# Newton step of the SCF cycle and linear mixing as its scalar approximation

A self-consistent field (SCF) calculation looks for a density that reproduces itself. Near such a density, Newton's method multiplies the residual by the inverse of a matrix $\varepsilon$. Linear mixing puts a single number $\alpha$ in the place of that inverse. This page derives both steps, the range of $\alpha$ for which linear mixing converges, and the best $\alpha$. It ends with a two-site model in which every quantity can be worked out by hand.

## 1. Premises and conventions

**Density and potential.** The density $\rho$ is a real vector. Its components are the occupations of orthonormal site functions, listed separately for each spin. The potential $v$ has one component per site and spin, which enters the diagonal of the one-electron Hamiltonian of that spin. The number of electrons of each spin is fixed, and the lowest levels are filled with whole electrons.

**One cycle.** An input density $\rho_{\rm in}$ determines the potential $v(\rho_{\rm in})$. The occupied orbitals in this potential determine the output density $\rho_{\rm out}$. The residual is

$$F(\rho_{\rm in})=\rho_{\rm out}(\rho_{\rm in})-\rho_{\rm in}.$$

The self-consistent density $\rho_*$ satisfies $F(\rho_*)=0$. The error of the $n$-th input is $e_n=\rho_n-\rho_*$.

**Space of changes.** All inputs carry the correct number of electrons of each spin. Density changes therefore sum to zero in each spin, and they form a linear space $S$. The orthogonal complement of $S$ consists of potentials that are uniform for each spin. Such a potential shifts all levels of a spin equally and leaves the orbitals as they are. Hence the part of $\delta v$ that lies in $S$ determines the density change. From here on, changes of $\rho$ and $v$ are given by their components in an orthonormal basis of $S$, and all matrices refer to this basis.

**Response matrices.** Two derivatives describe the cycle:

$$\chi_0=\frac{\partial\rho_{\rm out}}{\partial v},\qquad K=\frac{\partial v}{\partial\rho_{\rm in}}.$$

The first is the response of independent electrons to the potential. The second is the interaction kernel. Without an argument, matrices are taken at $\rho_*$.

The derivation uses four premises:

1. At $\rho_*$ there is a gap between the highest filled and the lowest empty level of each spin.
2. The function $v(\rho)$ is twice continuously differentiable near $\rho_*$, and $K$ is symmetric.
3. The matrix $X=-\chi_0$ is positive definite on $S$.
4. The matrix $H=X^{-1}+K$ is positive definite on $S$.

Premise 4 follows from premise 3 whenever $K$ is positive semidefinite, because a positive definite matrix plus a positive semidefinite one is positive definite.

**Why $X$ is symmetric and has no negative eigenvalue.** Let $E_b(v)$ be the sum of the occupied levels. By the variational principle it is the minimum, over all Slater determinants with the given electron numbers, of

$$\langle T\rangle+v\cdot\rho ,$$

where $T$ is the part of the Hamiltonian that does not depend on $v$. For each determinant this expression is an affine function of $v$. A minimum of affine functions is concave. The gap makes $E_b$ a smooth function of $v$, and the Hellmann–Feynman theorem gives $\rho_{\rm out}=\partial E_b/\partial v$. Therefore

$$\chi_0=\frac{\partial^2E_b}{\partial v\,\partial v}$$

is the second-derivative matrix of a concave function. It is symmetric and negative semidefinite. Premise 3 adds that every nonzero potential change in $S$ alters the density to first order.

## 2. The Jacobian of the residual

The input density acts on the output density through the potential. The chain rule gives

$$\frac{\partial\rho_{\rm out}}{\partial\rho_{\rm in}}
=\frac{\partial\rho_{\rm out}}{\partial v}\,\frac{\partial v}{\partial\rho_{\rm in}}=\chi_0K .$$

The second term of $F$ contributes $-1$, the negative unit matrix. The Jacobian is therefore

$$J=\frac{\partial F}{\partial\rho_{\rm in}}=\chi_0K-1=-\varepsilon,\qquad
\varepsilon=1-\chi_0K .$$

The order of the factors matters: $K$ first turns a density change into a potential change, and $\chi_0$ then turns this into a density change.

With $X=-\chi_0$ the matrix can be factorised:

$$\varepsilon=1+XK=X\,(X^{-1}+K)=XH .$$

Both factors are positive definite and hence invertible, so $\varepsilon$ is invertible at $\rho_*$. Because $\varepsilon(\rho)$ is continuous, it is also invertible in a neighbourhood of $\rho_*$.

## 3. The Newton step

At the current input $\rho_n$, replace $F$ by its first-order expansion and require the result to vanish:

$$0=F(\rho_n)+J(\rho_n)\,\delta\rho=F(\rho_n)-\varepsilon(\rho_n)\,\delta\rho .$$

Solving for the change gives the Newton step

$$\boxed{\;\rho_{n+1}=\rho_n+\varepsilon(\rho_n)^{-1}F(\rho_n)\;}$$

The sign is positive because the minus sign of Newton's formula, $\delta\rho=-J^{-1}F$, cancels the one in $J=-\varepsilon$.

To find the new error, expand $F$ about $\rho_n$ and evaluate it at $\rho_*=\rho_n-e_n$:

$$0=F(\rho_*)=F(\rho_n)+\varepsilon(\rho_n)\,e_n+O(|e_n|^2).$$

Multiplication by $\varepsilon(\rho_n)^{-1}$ yields $\varepsilon(\rho_n)^{-1}F(\rho_n)=-e_n+O(|e_n|^2)$. Adding this to $e_n$ leaves

$$e_{n+1}=O(|e_n|^2).$$

The part of the error that is linear in $e_n$ is removed in one step, for every direction in $S$.

## 4. A scalar in place of the inverse

Linear mixing replaces $\varepsilon^{-1}$ by $\alpha$ times the unit matrix, with a real number $\alpha$:

$$\rho_{n+1}=\rho_n+\alpha F(\rho_n)=(1-\alpha)\rho_n+\alpha\,\rho_{\rm out}(\rho_n).$$

Expansion about $\rho_*$ gives $F(\rho_n)=-\varepsilon e_n+O(|e_n|^2)$, and hence

$$e_{n+1}=(1-\alpha\varepsilon)\,e_n+O(|e_n|^2).$$

The matrix in this recursion can be written as

$$1-\alpha\varepsilon=(\varepsilon^{-1}-\alpha)\,\varepsilon .$$

It measures how far $\alpha$ is from $\varepsilon^{-1}$, relative to $\varepsilon^{-1}$ itself. The choice $\alpha=\varepsilon^{-1}$ would make it vanish, and this is possible with a number when $\varepsilon$ is a multiple of the unit matrix.

## 5. The modes of the error

The product $XH$ of two symmetric matrices need not be symmetric. A change of variables makes it so. Since $X$ is positive definite, it has a symmetric, invertible square root $X^{1/2}$. Define

$$y=X^{-1/2}e,\qquad A=X^{-1/2}\,\varepsilon\,X^{1/2}.$$

Inserting $\varepsilon=XH$ gives

$$A=X^{1/2}HX^{1/2}=1+X^{1/2}KX^{1/2}.$$

This matrix is symmetric. It is also positive definite, because $z^{T}Az=(X^{1/2}z)^{T}H(X^{1/2}z)>0$ for every $z\neq0$. Similar matrices have the same eigenvalues, so the eigenvalues $\lambda_j$ of $\varepsilon$ are real and positive. Let $\varepsilon_{\min}$ and $\varepsilon_{\max}$ be the smallest and the largest.

Now expand $y_n$ in orthonormal eigenvectors of $A$ with amplitudes $c_{j,n}$. To first order in the error, each amplitude evolves by itself:

$$c_{j,n+1}=(1-\alpha\lambda_j)\,c_{j,n}.$$

A suitable measure of the error is the length of $y$,

$$\|e\|=|y|=\sqrt{e^{T}X^{-1}e}=\Big(\sum_j c_j^2\Big)^{1/2}.$$

In this norm, one step of the linear recursion multiplies the error by at most

$$q(\alpha)=\max_j|1-\alpha\lambda_j| .$$

The bound is attained when the error lies along a mode with the largest $|1-\alpha\lambda_j|$.

The modes also show what distinguishes the two methods. Newton's method multiplies the component of the residual along mode $j$ by $1/\lambda_j$. Linear mixing multiplies all components by the same $\alpha$. A mode with $\alpha\lambda_j<1$ is undercorrected and keeps its sign. A mode with $\alpha\lambda_j>1$ is overcorrected and changes its sign at every step.

## 6. When linear mixing converges

The linear recursion converges from every starting error if and only if every factor has a modulus below one:

$$|1-\alpha\lambda_j|<1\quad\Longleftrightarrow\quad 0<\alpha\lambda_j<2 .$$

All $\lambda_j$ are positive. The left inequality thus means $\alpha>0$, and the right one is most restrictive for the largest eigenvalue:

$$\boxed{\;0<\alpha<\frac{2}{\varepsilon_{\max}}\;}$$

At $\alpha=2/\varepsilon_{\max}$ the factor of the top mode is $-1$. Its amplitude then alternates in sign and does not decay.

For the full nonlinear cycle the condition ensures convergence from nearby starting densities. The neglected terms obey $\|r_n\|\le C\|e_n\|^2$ in a neighbourhood of $\rho_*$, with some constant $C>0$. Choose a number $q'$ with $q(\alpha)<q'<1$. For $\|e_n\|\le(q'-q)/C$, and within that neighbourhood,

$$\|e_{n+1}\|\le q\,\|e_n\|+C\|e_n\|^2\le q'\,\|e_n\| .$$

The next error is smaller, so the same estimate applies again, and $\|e_n\|$ tends to zero.

## 7. The best mixing parameter

The function $|1-\alpha\lambda|$ is convex in $\lambda$. On an interval a convex function takes its maximum at an end, so two eigenvalues determine the rate:

$$q(\alpha)=\max\big(|1-\alpha\varepsilon_{\min}|,\;|1-\alpha\varepsilon_{\max}|\big).$$

A lower bound on $q$ follows without any differentiation. From the definition,

$$1-\alpha\varepsilon_{\min}\le q,\qquad \alpha\varepsilon_{\max}-1\le q .$$

Multiply the first inequality by $\varepsilon_{\max}$ and the second by $\varepsilon_{\min}$, and add them. The terms with $\alpha$ cancel:

$$\varepsilon_{\max}-\varepsilon_{\min}\le q\,(\varepsilon_{\max}+\varepsilon_{\min}).$$

With $\kappa=\varepsilon_{\max}/\varepsilon_{\min}$ this reads

$$q(\alpha)\ge\frac{\kappa-1}{\kappa+1}\qquad\text{for every }\alpha .$$

Equality requires equality in both starting inequalities. The first then gives

$$\alpha=\frac{1-q}{\varepsilon_{\min}}
=\frac{1}{\varepsilon_{\min}}\,\frac{2}{\kappa+1}
=\frac{2}{\varepsilon_{\min}+\varepsilon_{\max}} .$$

For this $\alpha$ the factors of the two end modes are

$$1-\alpha\varepsilon_{\min}=\frac{\varepsilon_{\max}-\varepsilon_{\min}}{\varepsilon_{\max}+\varepsilon_{\min}},\qquad
1-\alpha\varepsilon_{\max}=-\frac{\varepsilon_{\max}-\varepsilon_{\min}}{\varepsilon_{\max}+\varepsilon_{\min}} .$$

They have equal moduli, so the lower bound is reached. The result is

$$\boxed{\;\alpha_{\rm opt}=\frac{2}{\varepsilon_{\min}+\varepsilon_{\max}},\qquad
q_{\rm opt}=\frac{\kappa-1}{\kappa+1}\;}$$

The best scalar is the inverse of the arithmetic mean of the two extreme eigenvalues. For $\kappa=1$ the factor is zero: $\varepsilon$ is then a multiple of the unit matrix, and linear mixing coincides with the Newton step taken with $\varepsilon(\rho_*)$.

**Number of steps.** In the linear recursion, reducing every starting error by a factor $\delta<1$ requires $q_{\rm opt}^n\le\delta$. For $\kappa>1$ this means

$$n\ge\frac{\ln(1/\delta)}{\ln(1/q_{\rm opt})} .$$

The denominator has the series

$$\ln\frac{\kappa+1}{\kappa-1}=2\left(\frac1\kappa+\frac1{3\kappa^3}+\dots\right)>\frac2\kappa ,$$

all of whose terms are positive. Hence any $n\ge(\kappa/2)\ln(1/\delta)$ is sufficient.

**Residual and error.** To first order $F_n=-\varepsilon e_n$. Since $\varepsilon$ commutes with $1-\alpha\varepsilon$, the residual obeys the same recursion as the error, $F_{n+1}=(1-\alpha\varepsilon)F_n$. The eigenvalues of $A$ also give

$$\frac{\|F_n\|}{\varepsilon_{\max}}\le\|e_n\|\le\frac{\|F_n\|}{\varepsilon_{\min}} .$$

A bound on the residual thus becomes a bound on the error after division by $\varepsilon_{\min}$.

## 8. Illustration: charge transfer between two sites

**The model.** A metal–oxygen pair of a model gate oxide is represented by two sites, A for the metal and B for oxygen. Each site has one orbital, and the pair holds one electron of each spin. The hopping matrix element is $-t$ with $t>0$. The bare site energies are $+\Delta/2$ on A and $-\Delta/2$ on B. In the Hartree mean field used here, an electron on site $i$ also feels $Un_i$, where $n_i$ is the total occupation of the site and $U>0$.

For each spin $\sigma$, let $m_\sigma=n_{B\sigma}-n_{A\sigma}$ be the charge transfer towards oxygen. The difference of the site energies, A minus B, is

$$D=\Delta+U(n_A-n_B)=\Delta-U(m_\uparrow+m_\downarrow).$$

**Output of one cycle.** The two levels are separated by $G=\sqrt{D^2+4t^2}$, and the lower one lies at $E=(v_A+v_B)/2-G/2$. The Hellmann–Feynman theorem gives the occupations $\partial E/\partial v_A$ and $\partial E/\partial v_B$. With $D=v_A-v_B$ their difference is

$$m_\sigma^{\rm out}=\frac{\partial E}{\partial v_B}-\frac{\partial E}{\partial v_A}=\frac{D}{\sqrt{D^2+4t^2}} .$$

**Response matrices.** For one spin, $S$ is spanned by the unit vector $(-1,1)/\sqrt2$ in the order A, B. The component of a density change is $\delta m_\sigma/\sqrt2$, and that of a potential change is $-\delta D_\sigma/\sqrt2$. The factors $1/\sqrt2$ cancel in both matrices. Differentiation of $m_\sigma^{\rm out}$ gives

$$X=x\begin{pmatrix}1&0\\0&1\end{pmatrix},\quad x=\frac{4t^2}{G^3},\qquad
K=U\begin{pmatrix}1&1\\1&1\end{pmatrix}.$$

Here $X$ is positive definite and $K$ is positive semidefinite, so premises 3 and 4 hold. The matrix of the Newton step is

$$\varepsilon=1+XK=\begin{pmatrix}1+xU&xU\\xU&1+xU\end{pmatrix}.$$

Its eigenvectors are the charge mode $(1,1)$ and the spin mode $(1,-1)$, with eigenvalues

$$\varepsilon_{\max}=1+2xU=1+\frac{8t^2U}{G^3},\qquad \varepsilon_{\min}=1 .$$

The spin mode leaves the Hartree potential unchanged, which is why its eigenvalue is 1. A smaller gap $G$ at fixed $t$ and $U$ raises $\varepsilon_{\max}$ and thereby $\kappa$. The general formulas become

$$\alpha_{\rm opt}=\frac1{1+xU},\qquad q_{\rm opt}=\frac{xU}{1+xU}.$$

**Numbers.** The parameters are assumed: a self-consistent gap $G$ of 5 eV, a hopping $t$ of 2 eV and an on-site $U$ of 6 eV. All results below belong to this model. The self-consistent site-energy difference is $D=\sqrt{G^2-4t^2}$, or 3 eV. Each spin has the transfer $m_*=D/G$, which is 0.600. The bare difference that produces this state is $\Delta=D+2Um_*$, or 10.2 eV.

| Quantity | Value |
|---|---|
| $\varepsilon_{\min}$ | 1 |
| $\varepsilon_{\max}$ | 2.54 |
| $\kappa$ | 2.54 |
| upper limit $2/\varepsilon_{\max}$ | 0.789 |
| $\alpha_{\rm opt}$ | 0.566 |
| $q_{\rm opt}$ | 0.434 |

Taking the whole output as the next input means $\alpha=1$. This exceeds the upper limit, and the charge mode is multiplied by −1.54 per step in the linear recursion. With $\alpha_{\rm opt}$ the factors are −0.434 for the charge mode and 0.434 for the spin mode. A reduction of every starting error by the factor 10⁻⁶ then takes 17 steps of the linear recursion.

The charge mode is compared with the spin mode through the modulus of the factor per step, $|1-\alpha\lambda_j|$, plotted against $\alpha$ for $G$ = 5 eV, $t$ = 2 eV and $U$ = 6 eV. The larger of the two values is $q(\alpha)$, which is smallest at $\alpha_{\rm opt}$, where the rising branch of the charge mode meets the falling line of the spin mode. Beyond $2/\varepsilon_{\max}$ the charge mode grows, although the spin mode still decays.

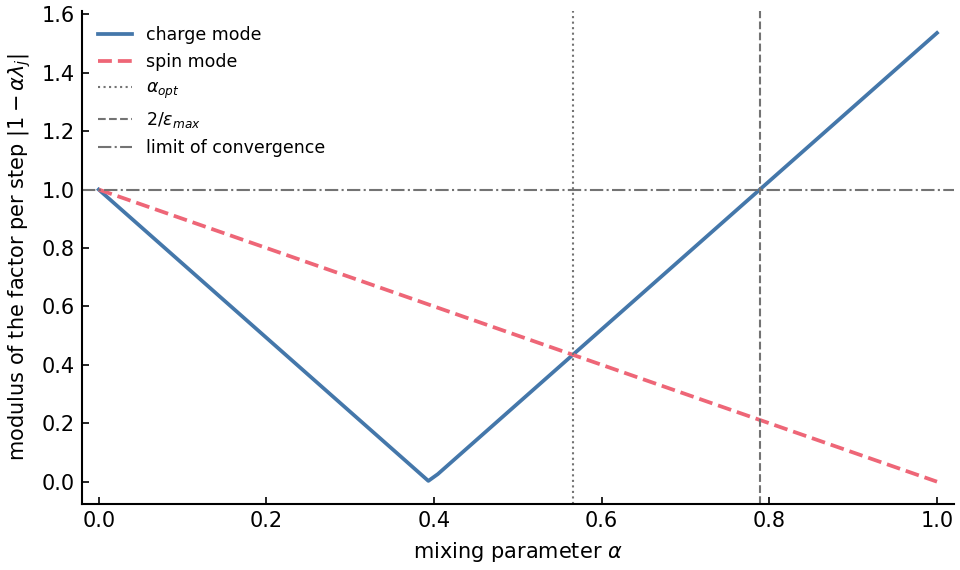

**Two steps of the nonlinear cycle.** Start with $m_\uparrow=m_*+\eta$ and $m_\downarrow=m_*$, where $\eta$ is 0.02. This error contains the charge and the spin mode in equal parts. Because $X$ is a multiple of the unit matrix, ratios of $\|e\|$ equal ratios of ordinary vector lengths. The table lists $\|e_n\|/\|e_0\|$, computed with the full expression for $m_\sigma^{\rm out}$. The Newton column evaluates $\varepsilon$ anew at each input.

| $n$ | $\alpha=1$ | $\alpha=\alpha_{\rm opt}$ | Newton |
|---|---|---|---|
| 1 | 1.11 | 0.444 | 0.00920 |
| 2 | 1.65 | 0.191 | 1.57 × 10⁻⁶ |

The error grows for $\alpha=1$. With $\alpha_{\rm opt}$ the first step reduces it by a factor that agrees with $q_{\rm opt}$ within five percent. The Newton step treats the charge mode with $1/\varepsilon_{\max}$ and the spin mode with $1/\varepsilon_{\min}$, each evaluated at the current input, and leaves an error of second order.